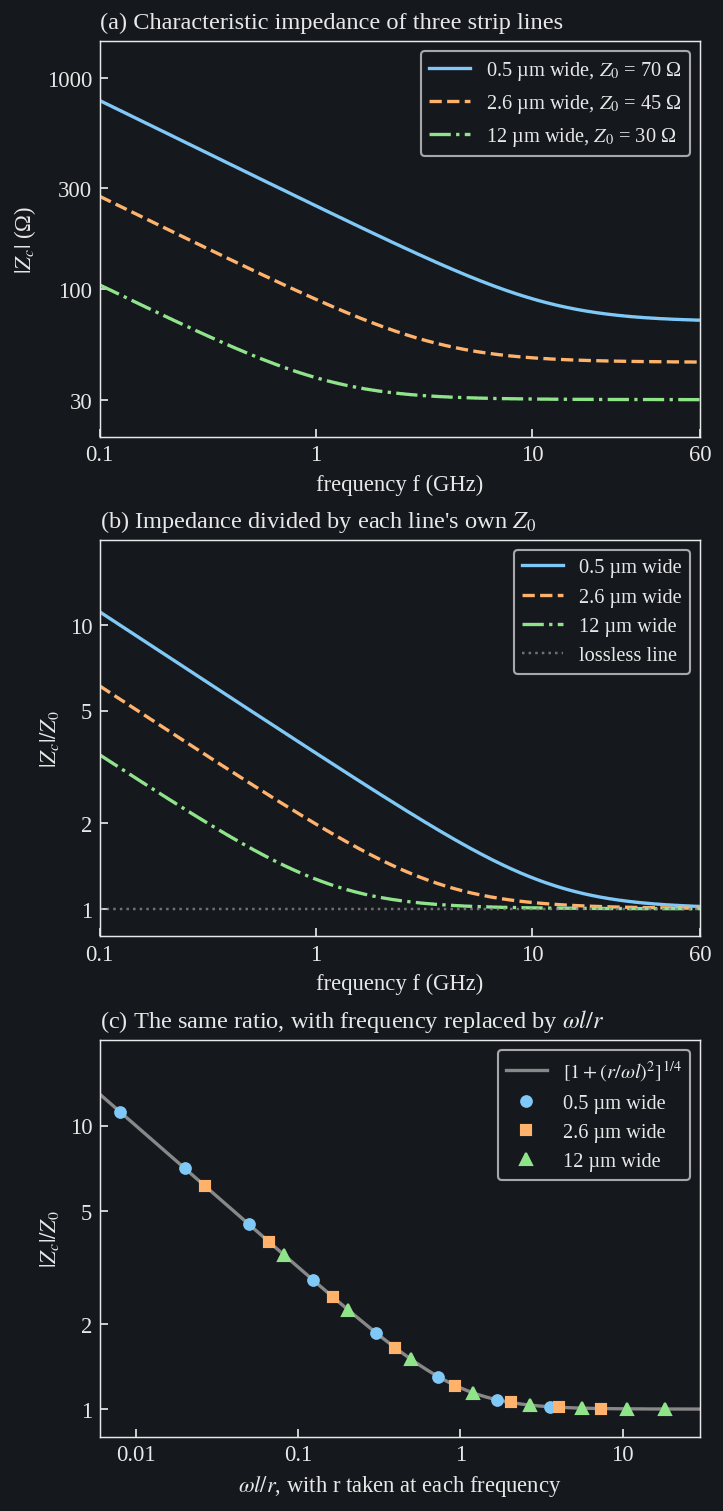

**1. In (a), what sets the impedance of the modelled on-chip lines at low frequency?**

Follow blue from 0.1 to 1 GHz: $|Z_c|$ falls by about $\sqrt{10}$. That is $|Z_c|\approx\sqrt{r/\omega c}$, with $r$, $l$, $c$ the resistance, inductance and capacitance per length and $\omega=2\pi f$. Resistance outweighs inductive reactance.

**2. The widths span a factor of 24. Do the crossover frequencies in (b)?**

At $r=\omega l$ the ratio is $2^{1/4}\approx1.19$. Trace that height from green to blue: the frequencies differ only about tenfold. The narrow strip has more resistance but also more inductance, since $l\propto Z_0$ in the same dielectric: $24\times30/70\approx10$.

**3. What does (c) add?**

All markers share one curve, so width and $Z_0$ affect the normalised impedance only through $\omega l/r$.

**4. Markers are equally spaced in $\log f$. Why do the green triangles crowd together at the right?**

Each step multiplies $f$ by $600^{1/7}\approx2.49$, but the last one multiplies $\omega l/r$ by only about 1.73. Hence $r$ grew by about $2.49/1.73\approx1.44$: the skin effect, here interpolated from the dc limit with internal inductance neglected. $|Z_c|$ flattens while conductor loss, about $r/2Z_0$, still rises.

Timing: the calculation behind this took under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
